# Separating interface fixed charge from bulk oxide charge by flatband voltage against thickness

An oxide of thickness $d$ lies between a metal gate and silicon. It holds a fixed charge $Q_f$ per area at the silicon interface and a uniform charge density $\rho$ per volume in its bulk. Its flatband voltage is

$$V_{FB}(d)=\phi_{ms}-\frac{Q_f\,d}{\varepsilon_{ox}}-\frac{\rho\,d^2}{2\varepsilon_{ox}} .$$

The intercept at $d=0$ gives $\phi_{ms}$, the initial slope gives $Q_f$ and the curvature gives $\rho$. Two derivations follow, then the assumptions of each, then the extraction from an etch-back series.

## Conventions

- The coordinate $x$ runs from the gate–oxide interface, $x=0$, to the oxide–silicon interface, $x=d$. All quantities depend on $x$ alone.
- The gate voltage $V_G$ is measured against the silicon bulk. $Q_f$ and $\rho$ carry their signs, and $q$ is the positive elementary charge.
- $\varepsilon_{ox}$ is the absolute permittivity of the oxide, the same throughout the film.
- At flatband the silicon has neither field nor space charge. Charge in interface traps is taken as zero at flatband. If it is non-zero but independent of $d$, it lies in the same plane as $Q_f$ and adds to it in every formula.
- $\phi_{ms}=(W_m-W_s)/q$ is a voltage, with $W_m$ and $W_s$ the work functions of gate and silicon. Interface dipoles are counted in these work functions.

The oxide voltage is the potential drop $V_{ox}=\varphi(0)-\varphi(d)$. The applied voltage separates the Fermi levels by $E_{F,s}-E_{F,m}=qV_G$. The local vacuum level lies at $E_{F,m}+W_m$ on the gate side and, at flatband, at $E_{F,s}+W_s$ on the silicon side. An electron's energy changes by $-q$ times the potential, so

$$V_{ox}=-\frac{(E_{F,m}+W_m)-(E_{F,s}+W_s)}{q}=V_{FB}-\phi_{ms}.$$

Both derivations therefore have one task: to find $V_{ox}$ at flatband.

## Derivation A: Gauss's law and integration of the field

**Step 1: start in the silicon.** The displacement $D$ vanishes there. Gauss's law for a slab from a plane $x$ in the oxide to a plane just inside the silicon reads

$$0-D(x)=Q_f+\int_x^d\rho\,dx' = Q_f+\rho\,(d-x).$$

**Step 2: find the field.** With $D=\varepsilon_{ox}E$,

$$E(x)=-\frac{Q_f+\rho\,(d-x)}{\varepsilon_{ox}} .$$

Positive oxide charge gives a field that points towards the gate. Its field lines end on negative gate charge, because the silicon carries none.

**Step 3: integrate.** Since $E=-d\varphi/dx$,

$$V_{ox}=\int_0^d E\,dx=-\frac{1}{\varepsilon_{ox}}\left[Q_f d+\rho\int_0^d(d-x)\,dx\right]
=-\frac{Q_f d}{\varepsilon_{ox}}-\frac{\rho d^2}{2\varepsilon_{ox}} .$$

Adding $\phi_{ms}$ gives the stated result.

## Derivation B: reciprocity with a charge-free capacitor

This route compares the flatband state with a second, simpler state and does not solve for the field of the oxide charge.

**Step 1: prove the reciprocity relation.** Let states 1 and 2 have total charge densities $\varrho_1,\varrho_2$, including the charges on the electrodes. Take an interval that begins inside the gate metal and ends inside the silicon, with $D_1=D_2=0$ at both ends. Integration by parts gives

$$\int\varrho_1\varphi_2\,dx=\int\frac{dD_1}{dx}\varphi_2\,dx
=-\int D_1\frac{d\varphi_2}{dx}\,dx=\int D_1E_2\,dx .$$

In both states used below the fields vanish outside the oxide. Inside it $D_1E_2=\varepsilon_{ox}E_1E_2$, which is symmetric in the two states. Hence

$$\int\varrho_1\varphi_2\,dx=\int\varrho_2\varphi_1\,dx .$$

The potentials here are continuous, because the contact dipoles have already been counted in $\phi_{ms}$. A charge sheet therefore contributes its charge times the potential at its plane.

**Step 2: define the two states.** State 1 is the oxide at flatband: gate charge $Q_G$ at $x=0$, density $\rho$ in the oxide, $Q_f$ at $x=d$ and no charge in the silicon. State 2 has a sheet $\sigma$ at $x=0$, a sheet $-\sigma$ at $x=d$ and no other charge. With its potential set to zero at the gate,

$$\varphi_2(x)=-\frac{\sigma x}{\varepsilon_{ox}},\qquad 0\le x\le d .$$

**Step 3: evaluate both sides.** The charges of state 1 in the potential of state 2 give

$$\int\varrho_1\varphi_2\,dx=Q_G\cdot 0-\frac{\sigma}{\varepsilon_{ox}}\int_0^d x\rho\,dx-\frac{\sigma d}{\varepsilon_{ox}}Q_f .$$

The charges of state 2 in the potential of state 1 give

$$\int\varrho_2\varphi_1\,dx=\sigma\varphi_1(0)-\sigma\varphi_1(d)=\sigma V_{ox}.$$

**Step 4: equate and divide by $\sigma$.**

$$V_{ox}=-\frac{1}{\varepsilon_{ox}}\left[Q_f d+\int_0^d x\rho\,dx\right]
=-\frac{Q_f d}{\varepsilon_{ox}}-\frac{\rho d^2}{2\varepsilon_{ox}} .$$

Adding $\phi_{ms}$ again gives the result. The unknown gate charge drops out because $\varphi_2$ vanishes at its plane. Each oxide charge counts in proportion to its distance from the gate. This explains the factor $1/2$: the mean distance of a uniform charge from the gate is $d/2$.

## What each route assumes

| Premise | Derivation A | Derivation B |
|---|---|---|
| Planar, laterally uniform charge | Makes $D$ a function of $x$ alone | Reduces reciprocity to one dimension |
| Flatband in silicon | Sets the starting value $D=0$ | Removes silicon charge and the end term |
| Gate interior free of field | Not used to find $V_{ox}$ | Sets $D_1=0$ at the gate end |
| Linear dielectric | Turns $D$ into $E$ in step 2 | Makes the product $D_1E_2$ symmetric |
| Comparison state | None | Charge-free capacitor of the same $d$ and $\varepsilon_{ox}$ |

In A, the expression for $D(x)$ holds for any relation between $D$ and $E$, and linearity enters afterwards. In B, linearity is needed for the reciprocity relation itself.

Reading the three parameters from a thickness series adds premises that neither electrostatic derivation supplies. The values of $\phi_{ms}$, $Q_f$, $\rho$ and $\varepsilon_{ox}$ must be the same at every thickness. For an etch-back series this means that etching removes outer oxide without altering the remaining charge, and that each gate has the same work function and adds no charge to the oxide.

## From the curve to the charges

Differentiation of the result gives

$$\phi_{ms}=V_{FB}(0),\qquad Q_f=-\varepsilon_{ox}\left.\frac{dV_{FB}}{dd}\right|_{d=0},\qquad \rho=-\varepsilon_{ox}\frac{d^2V_{FB}}{dd^2}.$$

The values at $d=0$ are extrapolations of the fitted polynomial.

### What etch-back adds: a depth profile

Let the density depend on the distance $y=d-x$ from the silicon. Etching from the outside leaves $\rho(y)$ unchanged in the remaining film, so

$$V_{FB}(d)=\phi_{ms}-\frac{Q_f d}{\varepsilon_{ox}}-\frac1{\varepsilon_{ox}}\int_0^d(d-y)\rho(y)\,dy .$$

Two differentiations give

$$\frac{d^2V_{FB}}{dd^2}=-\frac{\rho(y=d)}{\varepsilon_{ox}} .$$

The curvature at thickness $d$ thus gives the charge density at the depth that the etch has reached. For three readings spaced by $h$, integration by parts turns this into

$$-\varepsilon_{ox}\frac{V_{FB}(d+h)-2V_{FB}(d)+V_{FB}(d-h)}{h^2}=\int_{-h}^{h}\frac{h-|s|}{h^2}\,\rho(d+s)\,ds .$$

The right side is a weighted mean of $\rho$ over a depth of $2h$, with weights that integrate to one.

## Reading the flatband voltage at each step

One way to find $V_{FB}$ is to calculate the flatband capacitance and read the voltage at which the measured capacitance reaches it. Take uniformly doped, non-degenerate p-type silicon with $N_A$ ionised acceptors per volume. Neglect electrons, and let the holes, but not the interface traps, follow the small-signal voltage.

For a small potential $\psi(z)$ at depth $z$ in the silicon, the charge density is

$$qN_A\left(e^{-q\psi/kT}-1\right)\approx-\frac{q^2N_A\psi}{kT}.$$

Poisson's equation becomes $\psi''=\psi/L_D^2$ with $L_D=\sqrt{\varepsilon_s kT/(q^2N_A)}$. Its decaying solution is $\psi=\psi_s e^{-z/L_D}$, which carries the charge $-\varepsilon_s\psi_s/L_D$ per area. The silicon capacitance per area is therefore $\varepsilon_s/L_D$, in series with $C_{ox}=\varepsilon_{ox}/d$:

$$\frac{C_{FB}}{C_{ox}}=\frac{1}{1+\varepsilon_{ox}L_D/(\varepsilon_s d)} .$$

For silicon the compiled static dielectric constant is 11.7 at 300 K (Ioffe Institute). With an assumed doping of 10¹⁶ cm$^{-3}$, $L_D$ is 40.9 nm. For a model oxide of assumed relative permittivity 3.9, the ratio $C_{FB}/C_{ox}$ is 0.880 at 100 nm and 0.595 at 20 nm. The target ratio must therefore be recalculated at each etch step.

## Worked example: five etch-back steps

A model of a dry oxide grown on Si(100) at 1000 °C is etched back from 100 to 20 nm in steps of $h=$ 20 nm. The readings are illustrative, and the permittivity is the assumed value above. The charges found belong to this model.

### Fit formulas

Let $u=(d-3h)/h$, so that $u=2,1,0,-1,-2$ for the readings $V_1$ to $V_5$, ordered from thickest to thinnest. Write

$$V_{FB}=c_0+c_1u+c_2(u^2-2).$$

The functions $1$, $u$ and $u^2-2$ are mutually orthogonal on these five points, and their squares sum to 5, 10 and 14. Least squares with equal weights therefore gives

$$c_0=\frac{V_1+V_2+V_3+V_4+V_5}{5},\qquad c_1=\frac{2V_1+V_2-V_4-2V_5}{10},$$

$$c_2=\frac{2V_1-V_2-2V_3-V_4+2V_5}{14}.$$

Zero thickness is $u=-3$. Evaluating the polynomial and its derivatives there gives

$$\phi_{ms}=c_0-3c_1+7c_2,\qquad Q_f=-\frac{\varepsilon_{ox}(c_1-6c_2)}{h},\qquad \rho=-\frac{2\varepsilon_{ox}c_2}{h^2}.$$

### Readings and residuals

| $d$ (nm) | $V_{FB}$ read (V) | Reading minus fit (mV) |
|---|---|---|
| 100 | -1.690 | 0.7 |
| 80 | -1.342 | -2.4 |
| 60 | -1.022 | 2.7 |
| 40 | -0.747 | -1.2 |
| 20 | -0.503 | 0.1 |

The coefficients are $c_0=$ −1061 mV, $c_1=$ −296.9 mV and $c_2=$ −18.1 mV.

### Uncertainty

Let the voltage readings have independent errors of standard deviation $s$, and let the thicknesses be free of error. The variances of $c_0,c_1,c_2$ are then $s^2/5$, $s^2/10$ and $s^2/14$, without correlation. The standard errors follow:

$$s_\phi=s\sqrt{\frac15+\frac9{10}+\frac{49}{14}},\qquad
s_Q=\frac{\varepsilon_{ox}s}{h}\sqrt{\frac1{10}+\frac{36}{14}},\qquad
s_\rho=\frac{2\varepsilon_{ox}s}{h^2\sqrt{14}} .$$

For an assumed $s$ of 3 mV, the extraction gives:

| Quantity | Value | Standard error |
|---|---|---|
| $\phi_{ms}$ (V) | −0.297 | 0.0064 |
| $Q_f/q$ (cm$^{-2}$) | 2.03 × 10¹¹ | 5.3 × 10⁹ |
| $\rho/q$ (cm$^{-3}$) | 1.95 × 10¹⁶ | 8.6 × 10¹⁴ |

Every residual is smaller than $s$, so these readings give no reason to reject a uniform $\rho$.

A local density from three neighbouring readings has the standard error $\sqrt6\,\varepsilon_{ox}s/h^2$, because the squared weights 1, 4 and 1 sum to 6. Here it is 4.0 × 10¹⁵ cm$^{-3}$ after division by $q$. This is $\sqrt{21}$ times the error of the five-point fit: depth resolution is bought with noise.

### What a straight line would report

Because the fit functions are orthogonal, a straight-line fit to the same readings keeps $c_0$ and $c_1$ and drops $c_2$. Its apparent interface charge and intercept are

$$Q_{line}=-\frac{\varepsilon_{ox}c_1}{h}=Q_f+3h\rho,\qquad
\phi_{line}=c_0-3c_1=\phi_{ms}+\frac{7\rho h^2}{2\varepsilon_{ox}} .$$

The line assigns to the interface all the bulk charge that lies within the mean thickness $3h$. Here it reports $Q_{line}/q=$ 3.20 × 10¹¹ cm$^{-2}$, which is 1.58 times the value from the quadratic fit. Its intercept is −0.170 V instead of −0.297 V.

The quadratic fit and the straight-line fit are compared here with the same five readings, each drawn with its fitted coefficients held fixed and extrapolated to $d=0$. The two curves stay close over the measured thicknesses but separate below the thinnest reading, where the straight line runs to a higher intercept.

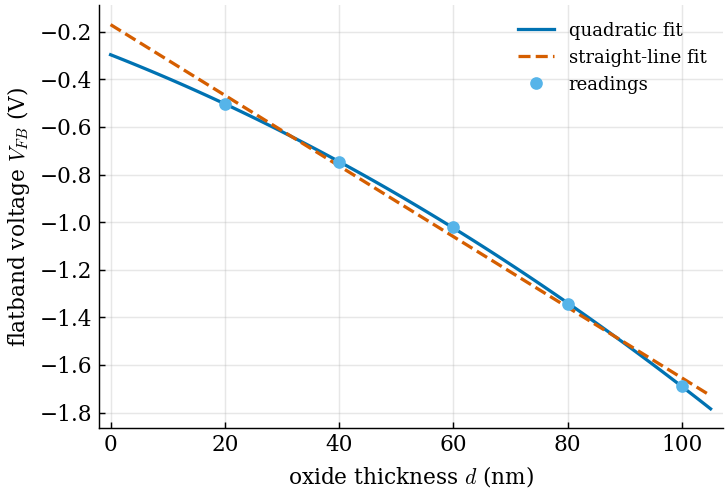

## Two problems with solutions

**Problem 1.** The thickness gauge reads too low by a constant $\delta$, so the true thickness is $d_m+\delta$. How do the fitted parameters change?

**Solution.** Substitution into the result gives

$$V_{FB}=\phi_{ms}-\frac{Q_f(d_m+\delta)}{\varepsilon_{ox}}-\frac{\rho(d_m+\delta)^2}{2\varepsilon_{ox}} .$$

The curvature is unchanged, so $\rho$ is correct. The initial slope yields $Q_f+\rho\delta$ instead of $Q_f$. The intercept is too low by $Q_f\delta/\varepsilon_{ox}+\rho\delta^2/(2\varepsilon_{ox})$. If the example's gauge had an assumed offset of 1 nm, the intercept would need a correction of 9.38 mV, which exceeds its standard error from voltage noise.

**Problem 2.** A charge sheet $Q_1$ lies in the oxide at a fixed distance $y_1$ from the silicon, and every etch step leaves $d>y_1$. Where does it appear in the fit?

**Solution.** Its distance from the gate is $d-y_1$, so it adds $-Q_1(d-y_1)/\varepsilon_{ox}$ to $V_{FB}$. The slope then yields $Q_f+Q_1$, the curvature is unchanged and the intercept rises by $Q_1y_1/\varepsilon_{ox}$. For an assumed $Q_1/q$ of 10¹¹ cm$^{-2}$ at an assumed distance of 2 nm, the intercept shifts by 9.28 mV. The series therefore counts this sheet as interface charge, and its distance from the interface appears in the apparent $\phi_{ms}$.